EXCHANGE SPLITTING OF A DOUBLE QUANTUM DOT AS A FUNCTION OF DETUNING
Problems with full solutions

Conventions for all problems

Two electrons occupy a left and a right dot. The label (n,m) means n electrons on the left and m on the right. Each dot has one orbital, a single valley-orbital level in the case of silicon, and the two orbitals are orthonormal. All doubly occupied configurations of these orbitals are kept, which is the Hund–Mulliken basis.

The operators a↑†, a↓† create an electron on the left, and b↑†, b↓† create one on the right. With σ = ↑, ↓ the Hamiltonian is

H = (ε/2)(n_a − n_b) + U(n_a↑ n_a↓ + n_b↑ n_b↓) + t Σσ (aσ† bσ + bσ† aσ).

Here U > 0 and t > 0. Positive detuning ε lowers the right dot. Energies are counted from the (1,1) level, so U is the intradot repulsion minus the interdot repulsion. Direct exchange, pair hopping, spin–orbit coupling and magnetic field are set to zero. The exchange splitting is J = E(triplet) − E(lowest singlet), so J > 0 means that the singlet lies lower.

PROBLEM 1. The coupling √2 t

(a) Find the action of H on the (1,1) triplets.
(b) Write H as a matrix in the space of the singlets.

Solution 1

(a) Take T₀ = (a↑†b↓† + a↓†b↑†)|0⟩/√2. The first product becomes b↑†b↓† when the left electron hops, and a↑†a↓† when the right one hops. The second product becomes b↓†b↑† and a↓†a↑†. Creation operators anticommute, so these terms cancel in pairs. The site energies +ε/2 and −ε/2 also cancel, and no dot is doubly occupied. Hence H T₀ = 0.

For a↑†b↑†|0⟩ a hop would put two equal spins into one orbital, which the Pauli principle forbids. The same holds for two down spins. All three triplets have energy 0 at every ε.

(b) The four spin-orbitals hold two electrons in six ways. Three combinations are the triplets, and the other three are the singlets

S(1,1) = (a↑†b↓† − a↓†b↑†)|0⟩/√2,
S(0,2) = b↑†b↓†|0⟩,
S(2,0) = a↑†a↓†|0⟩.

Let the hopping term act on S(0,2). Either electron can move to the left:

t(a↑†b↓† + b↑†a↓†)|0⟩ = t(a↑†b↓† − a↓†b↑†)|0⟩ = √2 t S(1,1).

The two paths add, and the normalisation of S(1,1) leaves the factor √2. The same steps for S(2,0) give

t(b↑†a↓† + a↑†b↓†)|0⟩ = √2 t S(1,1).

The diagonal energies are 0 for (1,1), U − ε for (0,2) and U + ε for (2,0). In the order S(1,1), S(0,2), S(2,0) the matrix is

[ 0       √2 t     √2 t  ]
[ √2 t    U − ε    0     ]
[ √2 t    0        U + ε ]

PROBLEM 2. An equation for J without approximation in t

(a) Derive an equation for J from the singlet matrix.
(b) Show that it fixes J uniquely and that J > 0.
(c) Solve it for ε, and find J at ε = 0.

Solution 2

(a) Let the lowest singlet have amplitudes α, β, γ on S(1,1), S(0,2), S(2,0), and energy E = −J. The second and third rows of the eigenvalue equation give

β = −√2 t α/(U + J − ε),  γ = −√2 t α/(U + J + ε).

The first row reads −Jα = √2 t(β + γ). Dividing by −α gives

J = 2t²/(U + J − ε) + 2t²/(U + J + ε).  (A)

The first term comes from (0,2), the second from (2,0). Division by α is allowed: for α = 0 the rows have a solution at ε = 0 alone, with energy U > 0, and part (b) shows that the lowest singlet lies below 0.

(b) Reversing the sign of ε exchanges the two terms of (A), so J(−ε) = J(ε), and it is enough to take ε ≥ 0. Consider J above the larger of 0 and ε − U. There both denominators are positive, and the right side of (A) is positive and falls as J grows. The left side rises without bound. At the lower end of the range the right side is the larger one: for ε < U it is positive while J = 0, and for ε ≥ U it diverges. The two sides therefore meet once. This root is the largest J, hence the lowest singlet energy, and it is positive.

(c) Adding the fractions in (A) gives J[(U + J)² − ε²] = 4t²(U + J), or

ε² = (U + J)² − 4t²(U + J)/J.  (B)

The right side of (B) rises with J, so J rises with |ε| and has its minimum at ε = 0. There (B) reduces to J₀(U + J₀) = 4t², with the positive root

J₀ = ½[√(U² + 16t²) − U].

PROBLEM 3. Superexchange inside the (1,1) region

Let |ε| < U.
(a) Find J to lowest order in t.
(b) Bound the error of this result.
(c) Find its slope, and its curvature at ε = 0.

Solution 3

(a) As t → 0 at fixed ε the root J of (A) tends to 0. Setting J = 0 in the denominators gives

J_p = 2t²/(U − ε) + 2t²/(U + ε) = 4t²U/(U² − ε²).  (C)

Each term is the squared coupling 2t² divided by the energy of the virtual doubly occupied state.

(b) The right side of (A) falls with J, so its value at the true J > 0 is smaller than its value at J = 0. Hence J < J_p.

For the other side, write each denominator of (A) as (U ∓ ε)[1 + J/(U ∓ ε)]. Neither square bracket exceeds 1 + J/(U − |ε|). Therefore J ≥ J_p/[1 + J/(U − |ε|)], and together

0 < J_p/J − 1 ≤ J/(U − |ε|).

Formula (C) thus holds when J is small compared with the distance U − |ε| to the nearer charge transition.

(c) Differentiating (C),

dJ_p/dε = 8t²Uε/(U² − ε²)².

This vanishes at ε = 0, where the contributions of (0,2) and (2,0) change by opposite amounts. The second derivative there is 8t²/U³.

PROBLEM 4. The anticrossing of (1,1) and (0,2)

Let ε > 0 be close to U, and write δ = ε − U.
(a) Leave out S(2,0) and find J.
(b) Bound the error made by leaving it out.
(c) Give the value at δ = 0 and the limits for |δ| ≫ t.
(d) At what distance x = U − ε do the result of (a) and formula (C) have errors of equal size? Take t ≪ x ≪ U.

Solution 4

(a) Without the second term, (A) becomes J₂(J₂ − δ) = 2t². The positive root is

J₂ = (ε − U)/2 + √[(ε − U)²/4 + 2t²].  (D)

(b) Suppose J ≤ J₂. Then the first term of (A) is at least 2t²/(J₂ − δ) = J₂, and the positive second term makes J > J₂, a contradiction. So J > J₂. Subtracting the equation for J₂ from (A),

J − J₂ = [2t²/(J − δ) − 2t²/(J₂ − δ)] + 2t²/(U + J + ε).

The square bracket is negative because J > J₂. Hence

0 < J − J₂ < 2t²/(U + ε).

(c) At δ = 0, formula (D) gives J₂ = √2 t. Expanding the root for |δ| ≫ t gives

δ < 0: J₂ → 2t²/|δ|,
δ > 0: J₂ → δ + 2t²/δ.

The first limit is the (0,2) term of (C). In the second limit the lowest singlet is mainly (0,2), while the triplet stays in (1,1), so the splitting follows the detuning.

(d) Formula (C) is too large. Expanding the first term of (A) to first order in J/x, with J ≈ 2t²/x, gives J_p − J ≈ 4t⁴/x³. Formula (D) is too small by the missing (2,0) term, J − J₂ ≈ 2t²/(2U) = t²/U. The errors are equal at

x_c = (4Ut²)^(1/3).

For x > x_c formula (C) is the closer one, and for x < x_c formula (D) is.

PROBLEM 5. Slope, charge and the symmetric point

(a) Relate dJ/dε to the occupation of the doubly occupied states.
(b) Evaluate the slope for the full singlet matrix and for formula (D).
(c) Find the change of J for a small detuning about ε = 0, for any t.

Solution 5

(a) The Hellmann–Feynman theorem for a normalised, non-degenerate eigenstate states that dE/dε is the expectation value of ∂H/∂ε. In the singlet matrix ε enters as −ε for (0,2) and as +ε for (2,0). With the probabilities P₀₂ and P₂₀ and with E = −J,

dJ/dε = P₀₂ − P₂₀.

The triplet energy adds nothing, since it does not depend on ε. The slope of J is thus the charge shift of the singlet, and a singlet with equal weights on (0,2) and (2,0) has slope 0.

(b) Use the amplitudes of Solution 2 and define

A = 2t²/(U + J − ε)²,  B = 2t²/(U + J + ε)².

The weights of (1,1), (0,2), (2,0) are in the ratio 1 : A : B, so

dJ/dε = (A − B)/(1 + A + B).  (E)

At ε = 0, A = B and the slope vanishes for every t. For formula (D), direct differentiation gives

dJ₂/dε = ½[1 + δ/√(δ² + 8t²)].

This rises from 0 deep in (1,1) through ½ at δ = 0 to 1 deep in (0,2).

(c) The right side of (B) is zero at J = J₀. Its derivative there is 2(U + J₀) + 4t²U/J₀². Inserting 4t² = J₀(U + J₀) turns this into (U + J₀)(U + 2J₀)/J₀. To lowest order in ε,

(J − J₀)/J₀ = ε²/[(U + J₀)(U + 2J₀)].  (F)

For t → 0 this agrees with the curvature 8t²/U³ of Problem 3.

PROBLEM 6. A silicon MOS double dot near the (1,1)–(0,2) transition

A model silicon MOS double dot has the assumed parameters U = 8 meV and t = 0.02 meV. The conventions above apply, including one valley-orbital level per dot.

(a) Compute J at U − ε = 1 meV, at U − ε = 0.2 meV, at ε = U, and at ε − U = 0.1 meV. Compare with formulas (C) and (D).
(b) A SWAP of the two spins is to take a hold time τ = 2 ns. Find the required J and ε. The ramps to and from this detuning are adiabatic, and phases collected outside the hold time are left out.
(c) The detuning is off by an assumed Δε = 0.01 meV. Find the relative change of J and the phase error.
(d) The same J is now produced at ε = 0 by a larger t. Find this t and the relative change of J for the same Δε.

Solution 6

(a) J is minus the lowest eigenvalue of the singlet matrix. All energies J are in µeV.

U − ε = 1 meV: J = 0.8526; (C) gives 0.8533; (D) gives 0.7994.
U − ε = 0.2 meV: J = 3.973; (C) gives 4.051; (D) gives 3.923.
ε = U: J = 28.31; (C) diverges; (D) gives √2 t = 28.28.
ε − U = 0.1 meV: J = 107.4; (C) does not apply; (D) gives 107.4.

The distance of equal errors from Problem 4 is x_c = 0.234 meV. It lies between the first two points. Accordingly (C) is closer to J at the first point and (D) is closer at the second. At ε = U the bound of Problem 4 limits the error of (D) to less than t²/U = 0.0500 µeV.

The comparison of J with formulas (C) and (D) in part (a) is plotted here against the distance U − ε, from close to the transition out to ε = 0, with U = 8 meV and t = 0.02 meV held fixed. Far from the transition J follows (C), while (D) drops to about half of J at ε = 0. Close to the transition J follows (D) and levels off, while (C) keeps rising; the vertical line marks the distance of equal errors x_c between the two regimes.

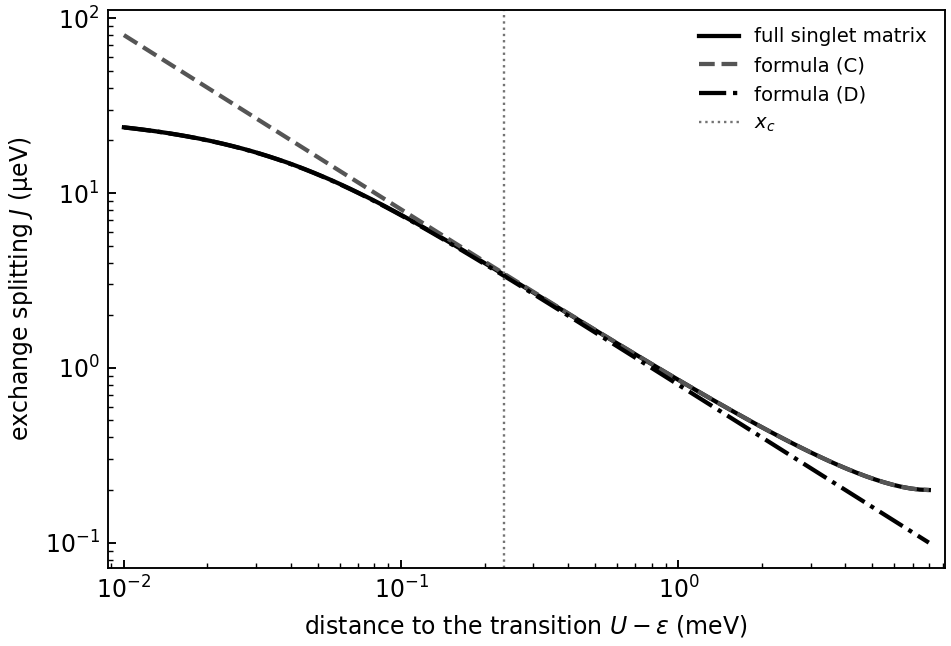

(b) The state with spin up on the left and spin down on the right is (T₀ + S)/√2. During the hold time the singlet acquires the phase Jτ/ħ relative to the triplet. When this phase is π, the state becomes (T₀ − S)/√2, in which the spins are exchanged. The condition is therefore

J = πħ/τ = h/(2τ) = 1.03 µeV,

which corresponds to J/h = 250 MHz. Equation (B) then gives

ε = √[(U + J)² − 4t²(U + J)/J] = 7.186 meV.

The working point lies U − ε = 0.814 meV before the transition. The two-state formula (D), solved for the same distance, gives 2t²/J − J = 0.773 meV. It places the point closer to the transition because it lacks the contribution of (2,0).

(c) At this working point formula (E) gives dJ/dε = 0.00120. To first order in Δε,

ΔJ/J = (dJ/dε) Δε/J = 1.16 %.

The SWAP phase is π, so the phase error is π ΔJ/J = 0.0364 rad.

(d) At ε = 0 the relation J(U + J) = 4t² gives

t = ½√[J(U + J)] = 0.0455 meV,

which is larger than the value in part (a) by the factor 2.27. Formula (F) with ε = Δε gives

ΔJ/J = Δε²/[(U + J)(U + 2J)] = 1.56 × 10⁻⁶.

This is smaller than the change in part (c) by a factor of 7400. In this model the same gate time is thus reached with far less sensitivity to detuning at the symmetric point, at the price of a larger tunnel coupling.

Final result: J = 4t²U/(U² − ε²) for J ≪ U − |ε|, with dJ/dε = 0 at ε = 0. Near the (1,1)–(0,2) anticrossing, J = (ε − U)/2 + √[(ε − U)²/4 + 2t²], with an error below 2t²/(U + ε).